SOLUTION KEY: INELASTIC COTUNNELLING THROUGH A BLOCKADED ISLAND

QUESTION

A model of a normal-state aluminium island lies between a left and a right normal-metal lead. Junction 1 joins the left lead to the island, junction 2 joins the island to the right lead, and each has a tunnel resistance of 100 kΩ. The island has an assumed charging energy E_C = 0.8 meV and a gate offset n_g = 0.1. The temperature is 0.05 K and the bias is V = 0.05 mV.

(a) Find the inelastic cotunnelling current when eV and kT are far below both virtual energies. [9 marks]
(b) Evaluate it, and find the error made by adding rates instead of amplitudes for the two virtual orders. [3 marks]

CONVENTIONS AND PREMISES

The elementary charge e is positive, and eV in the formulas is the product of e and V. With V > 0, the transfer of one electron from left to right releases the energy eV. The current I is e times the net number of electrons transferred from left to right per unit time.

Leads and island have continuous spectra with constant densities of states and constant mean squared tunnel matrix elements near their Fermi levels. Their electrons are in equilibrium at temperature T. Spin is conserved in tunnelling. Rates are taken to the lowest order in tunnelling that carries an electron across both junctions. Elastic cotunnelling, which leaves no electron-hole pair on the island, is not counted.

With N excess electrons the island has the electrostatic energy E_C(N − n_g)². Starting from N = 0 with |n_g| < 1/2, the two virtual energies at zero bias are

E1 = E_C(1 − 2n_g), for adding an electron first,
E2 = E_C(1 + 2n_g), for removing an electron first.

AN ATTEMPT THAT IS WRONG

The following answer is wrong. It is set out so that its fault can be located.

W1. An electron can enter through junction 1 before another leaves through junction 2. The amplitude has magnitude t1 t2/E1, where t1 and t2 are the tunnel matrix elements, taken real and positive.

W2. The electron can instead leave through junction 2 before another enters through junction 1. The amplitude has magnitude t1 t2/E2.

W3. These are two processes, so their rates add. The squared coupling in the golden rule is

t1² t2² (1/E1² + 1/E2²).

W4. Summing over the electron states gives

I_wrong = [ħ/(12π e² R1 R2)] (1/E1² + 1/E2²) [(eV)² + (2πkT)²] V.

THE SYMPTOM

The squared coupling in W3 can be tested on four states. Let i and f be the initial and final states, both at energy 0. Let a be the virtual state at E1 and b the virtual state at E2. Each of i and f is coupled to each of a and b by the same real matrix element t, and there are no other couplings.

The combination (i − f)/√2 is coupled to neither a nor b, so its energy stays at 0. The combination (i + f)/√2 is coupled to each of them by √2 t. To second order in t its energy is

−2t² (1/E1 + 1/E2).

An effective coupling A between i and f, which have equal diagonal shifts, splits them by 2|A|. Hence

|A| = t² (1/E1 + 1/E2).

W3 would instead require |A| = t² √(1/E1² + 1/E2²). For the virtual energies of the question and an assumed t = 0.001 E_C, the splittings in units of t²/E_C are:

Diagonalisation of the four-state matrix: 4.167
Amplitudes added: 4.167
Rates added, as in W3: 3.005

The last value disagrees with the diagonalisation. The coupling in W3 is too small.

THE FAULTY LINE

The fault is in W3. The two orders start from the same state and end in the same state: the same left-lead electron has gone, the same island state has been filled, the same island state has been emptied, and the same right-lead state has been filled. They are two paths to one final state. Their amplitudes must be added before squaring. W3 loses the cross term 2/(E1E2).

MENDED DERIVATION OF PART (a)

Step 1. Amplitude. [2 marks]

Let an electron pass from left-lead state k to island state p, and another from island state q to right-lead state r. Since p is initially empty and q is initially filled, they are different states. The operators for the two transfers are p†k and r†q. Each is a product of two fermion operators, and the four states are distinct, so the two products commute. Both orders therefore give the same final state with the same sign.

Second-order perturbation theory gives

A = −t1 t2 (1/E1 + 1/E2).

The full denominators also contain electron energies measured from the Fermi levels, and shifts due to the bias. The Fermi factors and energy conservation restrict these contributions to the scale of eV and kT. They are dropped because eV and kT are far below E1 and E2. Write S = 1/E1 + 1/E2.

Step 2. Tunnel resistances. [2 marks]

Let f be the Fermi function with energies measured from the local Fermi level. The weight for moving an electron from a filled state to an empty state higher by x, each measured from its own Fermi level, is

g(x) = ∫ dε f(ε)[1 − f(ε + x)] = x/(1 − e^(−x/kT)),

and it obeys g(x) − g(−x) = x.

For junction j, let M_j be the squared matrix element multiplied by the number of spin-conserving state pairs per unit energy squared. A voltage V_j across that junction alone gives, by the golden rule, the net rate

(2π/ħ) M_j [g(eV_j) − g(−eV_j)] = (2π/ħ) M_j eV_j.

Multiplication by e and comparison with V_j/R_j give

M_j = ħ/(2π e² R_j).

Both spin directions are included in M_j, so no further spin factor is needed.

Step 3. Cotunnelling rates. [2 marks]

One cotunnelling event puts an energy x into the electron and hole of junction 1 and eV − x into those of junction 2. The sums over the two junctions are independent, and the left-to-right rate is

Γ(V) = (2π/ħ) S² M1 M2 J(eV), with J(eV) = ∫ dx g(x) g(eV − x).

The reverse rate is Γ(−V). Set u = x/kT and w = eV/kT. Then J(eV) = (kT)³ j(w), where

j(w) = ∫ du u(w − u) / {[1 − e^(−u)][1 − e^(−(w−u))]},

with u running from −∞ to ∞. Since g(−x) = e^(−x/kT) g(x), it follows that j(−w) = e^(−w) j(w).

Step 4. The energy integral. [2 marks]

Define n(u) = 1/(e^u − 1). The identity

[1 + n(a)][1 + n(b)] = [1 + n(a + b)][1 + n(a) + n(b)],

used with a = u and b = w − u, gives

j(w) − j(−w) = (1 − e^(−w)) j(w) = ∫ du u(w − u)[1 + n(u) + n(w − u)].

Now use n(u) + 1/2 = sgn(u)[1/2 + n(|u|)]. The bracket separates into two parts.

The first part is [sgn(u) + sgn(w − u)]/2. For w > 0 it equals 1 between u = 0 and u = w, and 0 outside. It contributes

∫ from 0 to w of u(w − u) du = w³/6.

The second part is sgn(u)n(|u|) + sgn(w − u)n(|w − u|). Its two terms contribute equally, as the substitution u → w − u shows. In the first of them the part odd in u integrates to zero, leaving

2w ∫ from 0 to ∞ of u/(e^u − 1) du = 2w(π²/6) = π²w/3.

The total is therefore

j(w) − j(−w) = w³/6 + 2π²w/3 = w(w² + 4π²)/6.

Restoring the energies gives

J(eV) − J(−eV) = eV[(eV)² + (2πkT)²]/6.

Step 5. Current. [1 mark]

I = e[Γ(V) − Γ(−V)]
= e (2π/ħ) S² [ħ/(2πe²)]² [1/(R1R2)] eV[(eV)² + (2πkT)²]/6.

Collecting factors gives the answer to part (a):

I = [ħ/(12π e² R1 R2)] (1/E1 + 1/E2)² [(eV)² + (2πkT)²] V.

This is the leading term for eV and kT far below E1 and E2, under the premises stated above.

PART (b): VALUES AND SIZE OF THE ERROR

Virtual energies and energy scales. [1 mark]

E1 = 0.640 meV
E2 = 0.960 meV
eV = 0.0500 meV
2πkT = 0.0271 meV

Both eV and 2πkT are below one tenth of E1, the smaller virtual energy.

Currents. [1 mark]

Amplitudes added: I = 1.19 × 10⁻¹⁴ A
Rates added: I_wrong = 6.21 × 10⁻¹⁵ A

Size of the error. [1 mark]

The resistance, bias and temperature factors cancel in the ratio:

I_wrong/I = (1/E1² + 1/E2²)/(1/E1 + 1/E2)²
= (E1² + E2²)/(E1 + E2)²
= (1 + 4n_g²)/2.

For the stated gate offset the ratio is 0.520. Adding rates makes the current too small by 48 percent, which is an absolute shortfall of 5.73 × 10⁻¹⁵ A. This shortfall is the contribution of the missing cross term 2/(E1E2).

At n_g = 0 the two virtual energies are equal and the wrong answer is half the correct one. Since the ratio depends on n_g alone, changing the bias or the temperature within the stated premises does not remove the error.

Adding rates gives a smaller current than adding amplitudes by the same factor at every bias plotted, so the two curves run parallel on logarithmic axes. Both currents are drawn against V for n_g = 0.1, T = 0.05 K, E_C = 0.8 meV and junction resistances of 100 kΩ. Both curves steepen around eV = 2πkT, the vertical line, as the linear dependence on V at low bias gives way to the cubic term.

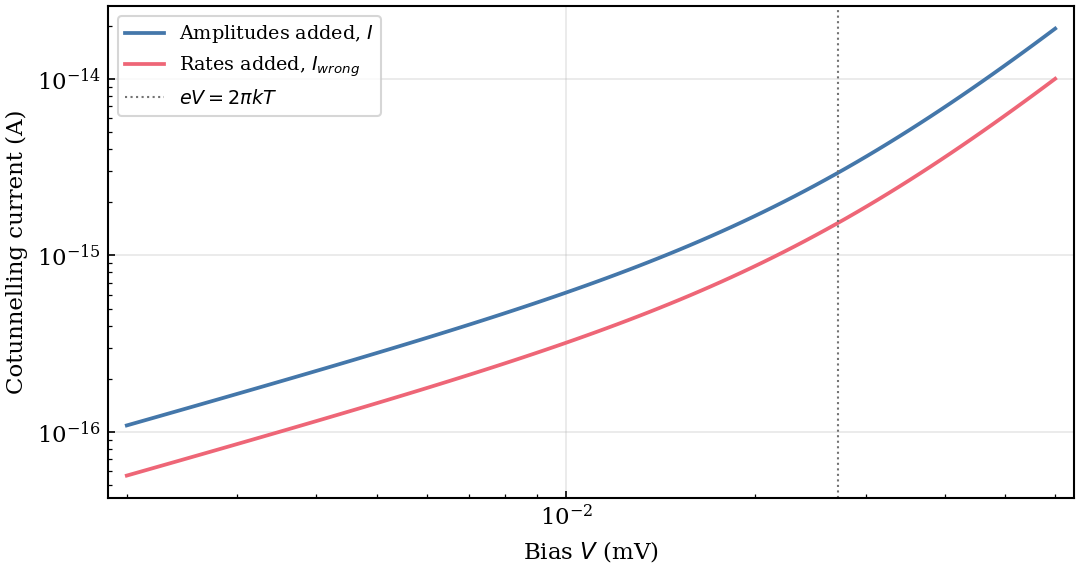

The currents are results of the model with the assumed charging energy. The ratio does not depend on that energy.